# Classical limit of the partition function and the configurational integral

## Premises and conventions

I consider $N$ identical particles of mass $m$ in a cube of side $L$ with periodic boundaries, at temperature $T$. I write $V=L^3$, $\rho=N/V$ and $\beta=1/k_BT$. The positions are collected in $R=(\mathbf r_1,\dots,\mathbf r_N)$, with Cartesian components $x_\alpha$, $\alpha=1,\dots,3N$, and $\nabla$ is the gradient in all $3N$ components. My premises are these.

1. The particles have no internal states, and the Hamiltonian is $H=K+U(R)$ with $K=-\hbar^2\nabla^2/2m$.
2. The potential energy $U$ is real, periodic, infinitely differentiable, unchanged by relabelling the particles, and independent of $m$, $h$ and $T$. Being smooth on a periodic box, it is bounded, and so is each of its derivatives.
3. The wave functions are symmetric ($\eta=+1$, bosons) or antisymmetric ($\eta=-1$, fermions) under the exchange of two particles.
4. The system is in canonical equilibrium, so $Q_N=\mathrm{Tr}\,e^{-\beta H}$, taken over the states allowed by premise 3, and $A=-k_BT\ln Q_N$.

I define the thermal wavelength, the configurational integral and the configurational average by

$$\Lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad Z_N=\int dR\,e^{-\beta U},\qquad \langle f\rangle=\frac1{Z_N}\int dR\,f\,e^{-\beta U},$$

where each particle ranges over the box. By the classical limit I mean $\Lambda\to0$ at fixed $N$, $V$, $\beta$ and $U$. Order symbols in $\Lambda$ refer to this limit. I will find the limiting form of $Q_N$ and its two leading corrections.

## Step 1. The trace as a sum over permutations

For a permutation $P$ of the labels, let $(\hat P\psi)(R)=\psi(PR)$, and let $\eta^P$ be $1$ for even $P$ and $\eta$ for odd $P$. The projector on the allowed states is

$$\Pi=\frac1{N!}\sum_P\eta^P\hat P .$$

By premise 2 it commutes with $H$. The trace over allowed states therefore equals the trace of $\Pi e^{-\beta H}$ over all states, which I take in the position basis:

$$Q_N=\frac1{N!}\sum_P\eta^PD_P,\qquad D_P=\int dR\,\langle PR|e^{-\beta H}|R\rangle .\tag{1}$$

The factor $1/N!$ thus comes from the projector and is present before any limit is taken.

## Step 2. The free kernel

The kinetic energy is a sum of $3N$ commuting terms, so its kernel is a product of one-dimensional kernels. On an infinite line, for two points a distance $x$ apart, I insert momentum eigenstates and complete the square:

$$\int_{-\infty}^{\infty}\frac{dp}{h}\,e^{-\beta p^2/2m+ipx/\hbar}=\frac{\sqrt{2\pi m/\beta}}{h}\,e^{-mx^2/2\beta\hbar^2}=\frac1\Lambda\,e^{-\pi x^2/\Lambda^2}.\tag{2}$$

This is a normalised Gaussian in $x$ with variance

$$\sigma^2=\frac{\hbar^2\beta}{m}=\frac{\Lambda^2}{2\pi}.$$

In the box the momenta are $hj/L$ with integer $j$, and the Poisson summation formula turns the momentum sum into a sum over periodic images:

$$\frac1L\sum_je^{-\pi\Lambda^2j^2/L^2}e^{2\pi ijx/L}=\frac1\Lambda\sum_{w=-\infty}^{\infty}e^{-\pi(x+wL)^2/\Lambda^2}.$$

I measure $x$ to the nearest image. Every other image is then at least $L/2$ away, so its term vanishes faster than any power of $\Lambda$, and I drop it.

## Step 3. The kernel with the potential

Since $U$ is bounded, the Trotter product formula applies:

$$e^{-\beta H}=\lim_{M\to\infty}\left(e^{-\beta K/M}e^{-\beta U/M}\right)^M .$$

I insert position states between the factors. By (2), each kinetic factor is a Gaussian step of variance $\sigma^2/M$ per coordinate, and each potential factor weights the point reached. The steps form a random walk from $R$ to $R'$, whose total weight without the potential is the free kernel. The limit $M\to\infty$ is the Feynman–Kac formula,

$$\langle R'|e^{-\beta H}|R\rangle=\frac{e^{-\pi|R'-R|^2/\Lambda^2}}{\Lambda^{3N}}\;\mathbb E\exp\left[-\beta\int_0^1ds\,U\big(R+s(R'-R)+\sigma B(s)\big)\right].\tag{3}$$

Here $\mathbb E$ averages over $3N$ independent Brownian bridges $B_\alpha(s)$. These are Gaussian processes of zero mean that vanish at $s=0$ and $s=1$, with

$$\mathbb E\,B_\alpha(s)B_\gamma(t)=\delta_{\alpha\gamma}C(s,t),\qquad C(s,t)=\min(s,t)-st .$$

I need two integrals of this covariance:

$$\int_0^1C(s,s)\,ds=\frac12-\frac13=\frac16,\qquad \int_0^1\!\!\int_0^1C(s,t)\,ds\,dt=\frac13-\frac14=\frac1{12}.\tag{4}$$

The distribution of $B$ contains no physical parameter, so the excursions of the path from the straight line scale with $\sigma$, and hence with $\Lambda$.

## Step 4. The identity permutation

For the identity, $R'=R$ and the Gaussian prefactor in (3) equals $\Lambda^{-3N}$. I expand the potential about $R$, summing over repeated indices:

$$U(R+\sigma B)=U+\sigma B_\alpha\,\partial_\alpha U+\frac{\sigma^2}{2}B_\alpha B_\gamma\,\partial_\alpha\partial_\gamma U+\dots$$

Next I expand the exponential and average. Odd powers of $\sigma$ drop out because $B$ and $-B$ have the same distribution. At order $\sigma^2$ there are two terms. The curvature term, taken once, gives $-\tfrac12\beta\sigma^2\nabla^2U$ times the first integral in (4). The gradient term, taken twice, gives $\tfrac12\beta^2\sigma^2|\nabla U|^2$ times the second. The derivatives of $U$ are bounded and the moments of $B$ are finite, so Taylor's theorem makes the remainder of order $\sigma^4$, uniformly in $R$:

$$\langle R|e^{-\beta H}|R\rangle=\frac{e^{-\beta U}}{\Lambda^{3N}}\left[1-\frac{\beta\sigma^2}{12}\nabla^2U+\frac{\beta^2\sigma^2}{24}|\nabla U|^2+O(\Lambda^4)\right].$$

The integral of the divergence $\nabla\cdot(e^{-\beta U}\nabla U)$ over the periodic box is zero, which gives

$$\langle\nabla^2U\rangle=\beta\,\langle|\nabla U|^2\rangle .$$

On integration over $R$ the two corrections therefore combine, with coefficient $-\tfrac1{12}+\tfrac1{24}=-\tfrac1{24}$. Writing $D_1$ for the identity term and using $\sigma^2=\Lambda^2/2\pi$, I obtain

$$D_1=\frac{Z_N}{\Lambda^{3N}}\left[1-N\delta_s+O(\Lambda^4)\right],\qquad \delta_s=\frac{\beta\Lambda^2}{48\pi}\frac{\langle\nabla^2U\rangle}{N}=\frac{\beta^2\Lambda^2}{48\pi}\langle|\mathbf F_1|^2\rangle .\tag{5}$$

In the last form $\mathbf F_1=-\partial U/\partial\mathbf r_1$ is the force on particle 1, and I have used the equivalence of the particles. This form shows that $\delta_s\ge0$.

## Step 5. The other permutations

Every permutation splits into cycles. For a cycle of length $\ell$, the Gaussian in (3) ties $\ell$ particles into a ring with links of order $\Lambda$. Rescaling the $\ell-1$ relative position vectors by $\Lambda$ extracts a factor $\Lambda^{3(\ell-1)}$ from the integral. The path average in (3) lies between $e^{-\beta U_{\max}}$ and $e^{-\beta U_{\min}}$, so it cannot change this power. A permutation with $c$ cycles, counting those of length one, therefore has

$$D_P/D_1=O\big(\Lambda^{3(N-c)}\big).$$

The single transpositions have $c=N-1$ and contribute at order $\Lambda^3$. All remaining permutations have $c\le N-2$ and contribute at order $\Lambda^6$ or higher.

For the transposition of particles 1 and 2, $|PR-R|^2=2r_{12}^2$, where $r_{12}=|\mathbf r_1-\mathbf r_2|$. The Gaussian confines $r_{12}$ to order $\Lambda$. The whole path then stays within a distance of that order from $R$, and the path average is $e^{-\beta U(R)}[1+O(\Lambda)]$. The weight of the Gaussian is

$$\int_0^\infty4\pi r^2e^{-2\pi r^2/\Lambda^2}dr=\frac{\Lambda^3}{2^{3/2}},$$

so to leading order it acts as $2^{-3/2}\Lambda^3\delta(\mathbf r_1-\mathbf r_2)$. Hence

$$D_{(12)}=\frac{Z_N}{\Lambda^{3N}}\left[\frac{G\Lambda^3}{2^{3/2}V}+O(\Lambda^4)\right],\qquad G=V\langle\delta(\mathbf r_1-\mathbf r_2)\rangle .$$

The number $G$ is the probability density for two particles to coincide, divided by its value for $U=0$. The $N(N-1)/2$ transpositions contribute equally, each with sign $\eta$. Relative to $Z_N/\Lambda^{3N}$ their sum is $\eta N\delta_x$, with

$$\delta_x=\left(1-\frac1N\right)\frac{G\,\rho\Lambda^3}{2^{5/2}}.\tag{6}$$

## Step 6. The limit and its conditions

Putting (5) and (6) into (1), I have

$$Q_N=\frac{Z_N}{N!\,\Lambda^{3N}}\left[1-N\delta_s+\eta N\delta_x+O(\Lambda^4)\right].$$

The bracket tends to one as $\Lambda\to0$, so the classical partition function is

$$\boxed{Q_N^{\rm cl}=\frac{Z_N}{N!\,\Lambda^{3N}}}\tag{7}$$

Equation (2) at $x=0$ expresses each factor $1/\Lambda$ as a momentum integral, which gives the equivalent phase-space form

$$Q_N^{\rm cl}=\frac1{N!\,h^{3N}}\int d^{3N}p\,dR\;\exp\left[-\beta\left(\sum_\alpha\frac{p_\alpha^2}{2m}+U\right)\right].$$

With $A_{\rm cl}=-k_BT\ln Q_N^{\rm cl}$, the logarithm of the expansion reads

$$\frac{\beta A}{N}=\frac{\beta A_{\rm cl}}{N}+\delta_s-\eta\,\delta_x+O(\Lambda^4).\tag{8}$$

The term $\delta_s$ raises the free energy for either statistics. The term $\delta_x$ lowers it for bosons and raises it for fermions. Within premises 1 to 4, and with $\Lambda\ll L$ from Step 2, these two corrections per particle are small against $k_BT$ when

$$\Lambda\sqrt{\langle|\mathbf F_1|^2\rangle}\ll k_BT,\qquad G\rho\Lambda^3\ll1 .$$

The first condition is what I mean by a potential that is smooth on the scale $\Lambda$: the root-mean-square force does little work over that distance compared with $k_BT$. The second follows from $\rho\Lambda^3\ll1$ when $G$ is of order one or smaller.

## Step 7. Ideal and excess free energy

For $U=0$ the configurational integral is $V^N$. I therefore factor (7) as

$$Q_N^{\rm cl}=\frac{V^N}{N!\,\Lambda^{3N}}\cdot\frac{Z_N}{V^N},$$

and the logarithm splits into an ideal and an excess part, $A_{\rm cl}=A_{\rm id}+A_{\rm ex}$. Stirling's formula, $\ln N!=N\ln N-N+\tfrac12\ln(2\pi N)+O(1/N)$, gives for the first factor

$$\frac{\beta A_{\rm id}}{N}=\frac{\ln N!}{N}-\ln\frac{V}{\Lambda^3}=\ln(\rho\Lambda^3)-1+\frac{\ln(2\pi N)}{2N}+O(N^{-2}).$$

The terms after $-1$ vanish as $N\to\infty$ at fixed $\rho$. For large $N$, then,

$$\boxed{A_{\rm cl}=A_{\rm id}+A_{\rm ex},\qquad \frac{\beta A_{\rm id}}{N}=\ln(\rho\Lambda^3)-1,\qquad A_{\rm ex}=-k_BT\ln\frac{Z_N}{V^N}}\tag{9}$$

Since $Z_N$ contains neither $m$ nor $h$, two systems with the same $U$, $N$, $V$ and $T$ but different masses have the same $A_{\rm ex}$.

## Numerical illustration: a model of liquid Na

I take structureless atoms of mass 22.99 amu at 373 K, with an assumed number density of 25 nm$^{-3}$. I assume that the neighbours act on each atom as a fixed periodic cage field,

$$U=u_0\sum_{\alpha=1}^{3N}\left[1-\cos\frac{2\pi x_\alpha}{a}\right],\qquad a=\rho^{-1/3},$$

with an assumed amplitude $u_0$ of 0.05 eV and the energy zero at the bottom of a cage. Each side of the box holds $n$ periods, and $N=n^3$ is large. This $U$ satisfies premise 2. All numbers below belong to this model.

I set $b=\beta u_0$ and use the modified Bessel functions

$$I_\nu(b)=\frac1{2\pi}\int_0^{2\pi}e^{b\cos\varphi}\cos\nu\varphi\,d\varphi .$$

The configurational integral factorises into $3N$ equal integrals, $Z_N=V^N[e^{-b}I_0(b)]^{3N}$, so (9) gives

$$\frac{\beta A_{\rm ex}}{N}=3\,[\,b-\ln I_0(b)\,].$$

Each coordinate has the probability density $e^{b\cos(2\pi x/a)}/[LI_0(b)]$. The mean of the cosine is $I_1(b)/I_0(b)$, so $\langle\nabla^2U\rangle=3Nu_0(2\pi/a)^2I_1(b)/I_0(b)$. The integral of the squared density is $I_0(2b)/[LI_0(b)^2]$. These two results give

$$\delta_s=\frac\pi4\,\frac{\Lambda^2}{a^2}\,b\,\frac{I_1(b)}{I_0(b)},\qquad G=\left[\frac{I_0(2b)}{I_0(b)^2}\right]^3 .$$

| Quantity | Value |
|---|---|
| $\Lambda$ | 0.0189 nm |
| $a$ | 0.342 nm |
| $\rho\Lambda^3$ | 1.68 × 10⁻⁴ |
| $b$ | 1.56 |
| $G$ | 6.26 |
| $\beta A_{\rm id}/N$ | -9.694 |
| $\beta A_{\rm ex}/N$ | 3.070 |
| $\delta_s$ | 0.002263 |
| $\delta_x$ | 1.85 × 10⁻⁴ |

I check the two corrections against the quantum spectrum. For one coordinate on one period, in the plane waves $e^{2\pi ijx/a}$, the one-dimensional Hamiltonian $H^{(1)}$ has the matrix

$$\beta H^{(1)}_{jl}=\left(\frac{\pi\Lambda^2j^2}{a^2}+b\right)\delta_{jl}-\frac b2\left(\delta_{j,l+1}+\delta_{j,l-1}\right).$$

I diagonalise it for $|j|\le40$ and form $q(\beta)=\sum_ke^{-\beta\varepsilon_k}$ from the energies $\varepsilon_k$. The diagonal kernel has period $a$, so the one-dimensional trace over the box is $nq(\beta)$, apart from image terms of the kind dropped in Step 2. Thus $D_1=[nq(\beta)]^{3N}$, and for large $N$ the identity term gives a free energy per particle of $-3\ln q(\beta)-1$ in units of $k_BT$. This exceeds $\beta A_{\rm cl}/N$ by 0.002261, against 0.002263 from (5).

A transposition joins two single-particle kernels into one trace at $2\beta$, so $D_{(12)}/D_1=N^{-1}[q(2\beta)/q(\beta)^2]^3$. The spectral counterpart of $\delta_x$ is therefore $\tfrac12[q(2\beta)/q(\beta)^2]^3$. Its value is 1.84 × 10⁻⁴, against 1.85 × 10⁻⁴ from (6).

For this model of liquid Na at 373 K, the ideal part of the free energy is -0.312 eV per atom, the excess part is 0.099 eV per atom, and the classical free energy is -0.213 eV per atom. For either statistics, the two leading quantum corrections together change it by less than one hundredth of $k_BT$ per atom.

The cage amplitude $u_0$ decides which correction is the larger, as I show by plotting $\delta_s$ and $\delta_x$ against it for the same atoms at $T$ = 373 K and $\rho$ = 25 nm$^{-3}$. In a weak cage exchange dominates, because $\delta_s$ vanishes as $u_0^2$ while $\delta_x$ tends to its value for $U=0$, $\rho\Lambda^3/2^{5/2}$ = 2.96 × 10⁻⁵. Both grow with $u_0$, but the curves cross, and at the tabulated amplitude of 0.05 eV, $\delta_s$ is about 12 times $\delta_x$.

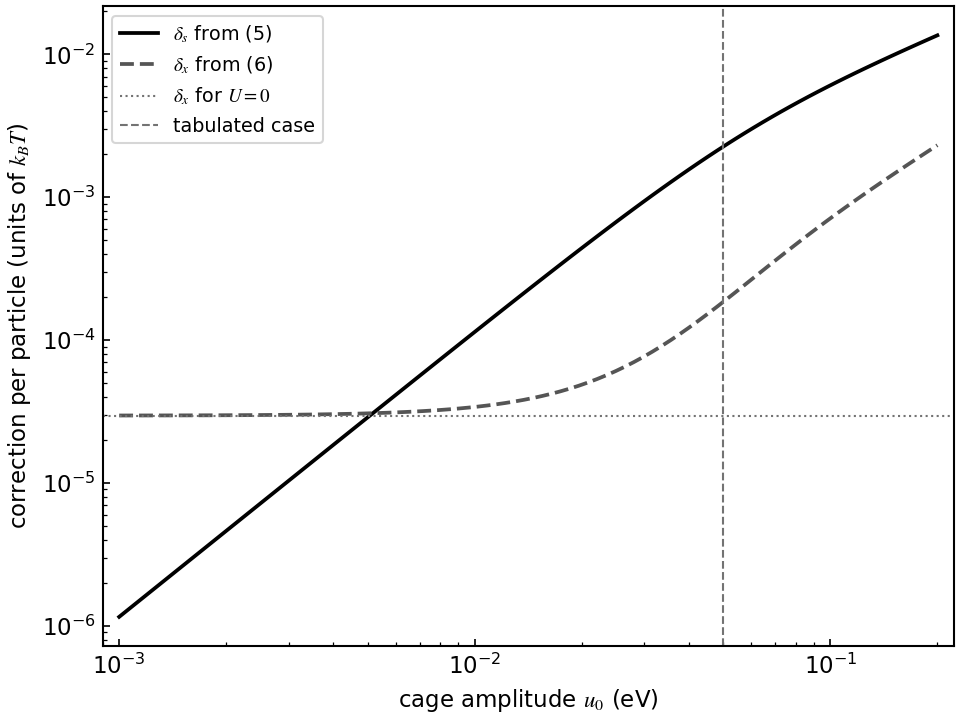

